# Choosing an orbital radius for a gapped chain

The model is a chain of non-interacting electrons with two sites per cell, hopping $t_1$ within a cell and $t_2$ between cells, and its lower band full. Each orbital is confined to a region, with the nearest excluded cell at distance $R=Ma$, where $a$ is the lattice constant. The allowed energy error is $10^{-6}$ hartree per cell and spin.

**1. You cut the Wannier function and leave it unchanged. Which whole-number $M$ do you choose at $t_2/t_1=0.6$?**

In panel (a), take the first blue circle below the dotted line. The yellow estimate, with $\kappa=\ln(t_1/t_2)/a$, would send you to $M=12$. It has the right exponential but lacks the small, algebraically decaying prefactor. At $M=10$ this already makes it about 300 times too large.

**2. You may use the Padé orbital instead, an explicit construction on the same cells. Is $M=2$ enough?**

No. In panel (b), the dashed bound guarantees success at $M=3$. At $M=2$ it lies above the target, which decides nothing, since the error may be far below a bound. The salmon square decides: it too lies above the target, by a factor of about 7.

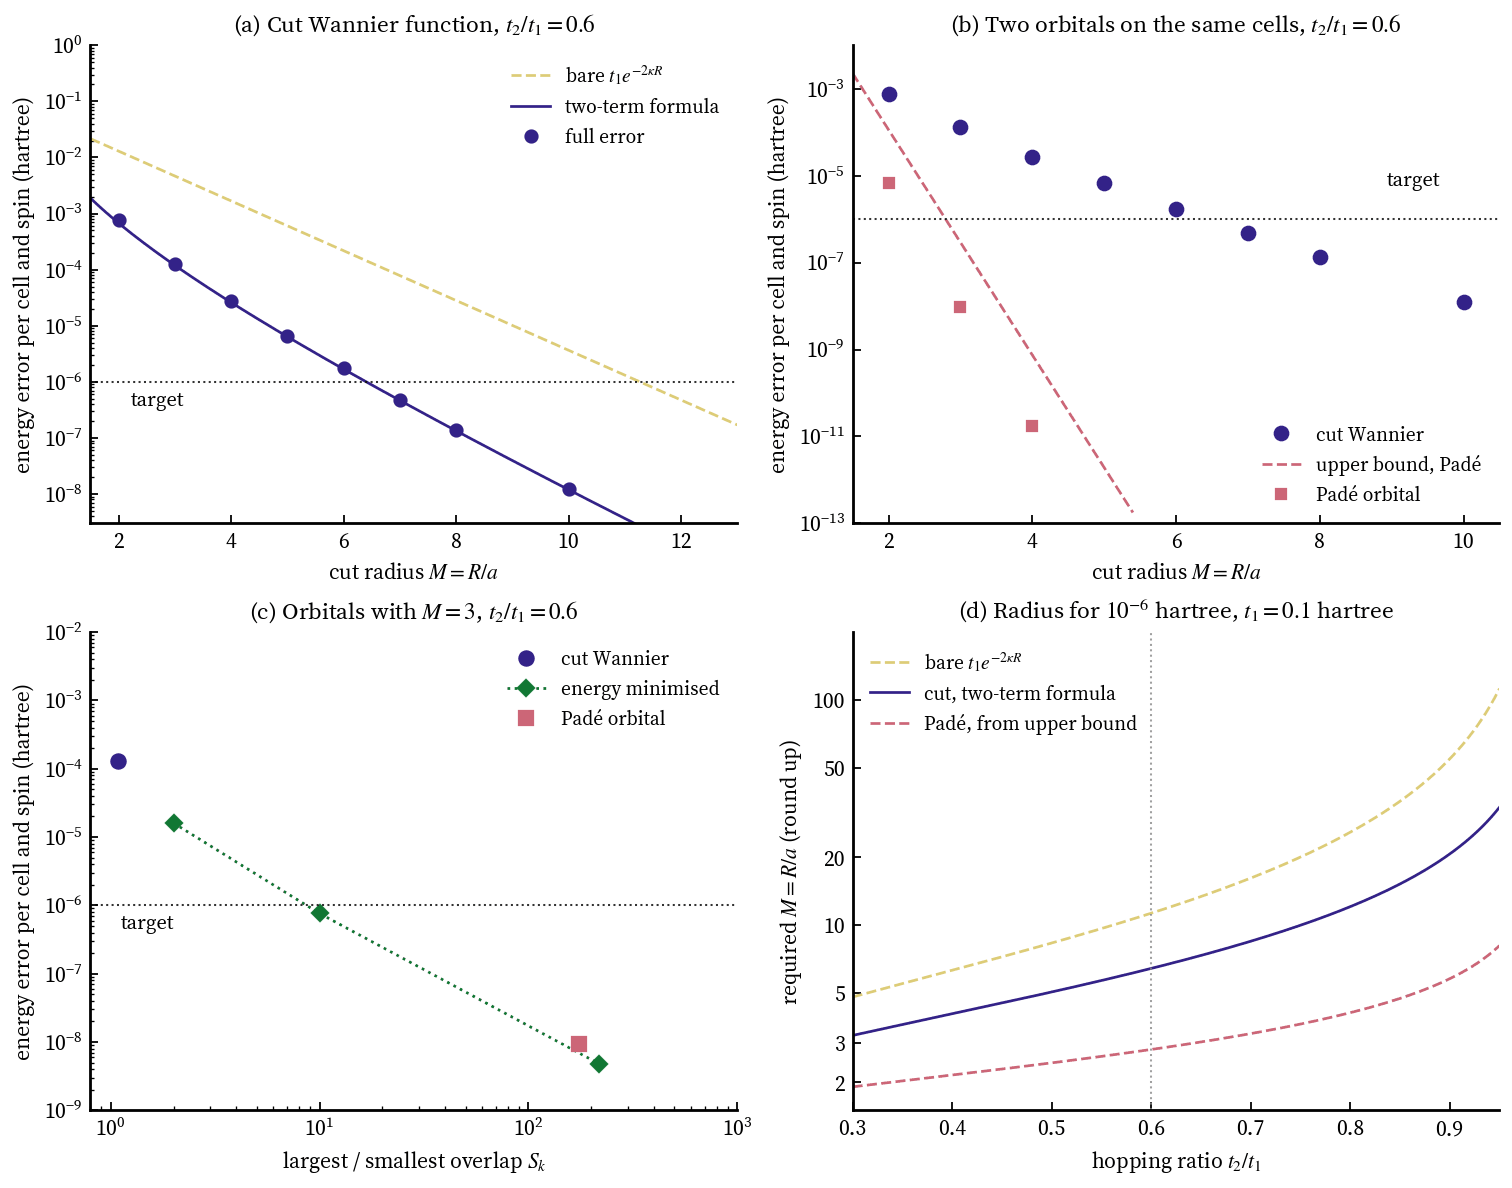

**3. At $M=3$, which orbital in panel (c) suits a solver that dislikes ill-conditioned overlap matrices?**

The horizontal axis is the condition number of the overlap matrix, whose eigenvalues are $S_k$ at wave vector $k$. The filled-band energy depends only on the space that the orbitals span, so they needn't be orthonormal, and giving up near-uniform overlap buys accuracy.

Choose the middle green diamond, the best-conditioned orbital shown that meets the target. Moving to the rightmost diamond worsens the conditioning some twentyfold, for an accuracy gain of more than a hundred that you don't need.

**4. Your code allows at most $M=10$. How small a gap can the material have, with $t_1=0.1$ hartree?**

The gap is $2(t_1-t_2)=0.2\,(1-t_2/t_1)$ hartree. In panel (d), follow the height $M=10$ to the solid blue curve and read off the hopping ratio below. Inserting it gives a minimum gap of about 0.05 hartree, or 1.4 eV, for cut Wannier functions. The yellow curve would have demanded nearly 0.09 hartree and rejected usable materials.

The salmon curve stays below 10 right up to the edge at $t_2/t_1=0.95$, where the gap is only 0.01 hartree. Padé orbitals therefore admit every ratio drawn, provided the solver can handle their overlap. This advantage has been shown for this chain only; another material needs its own test.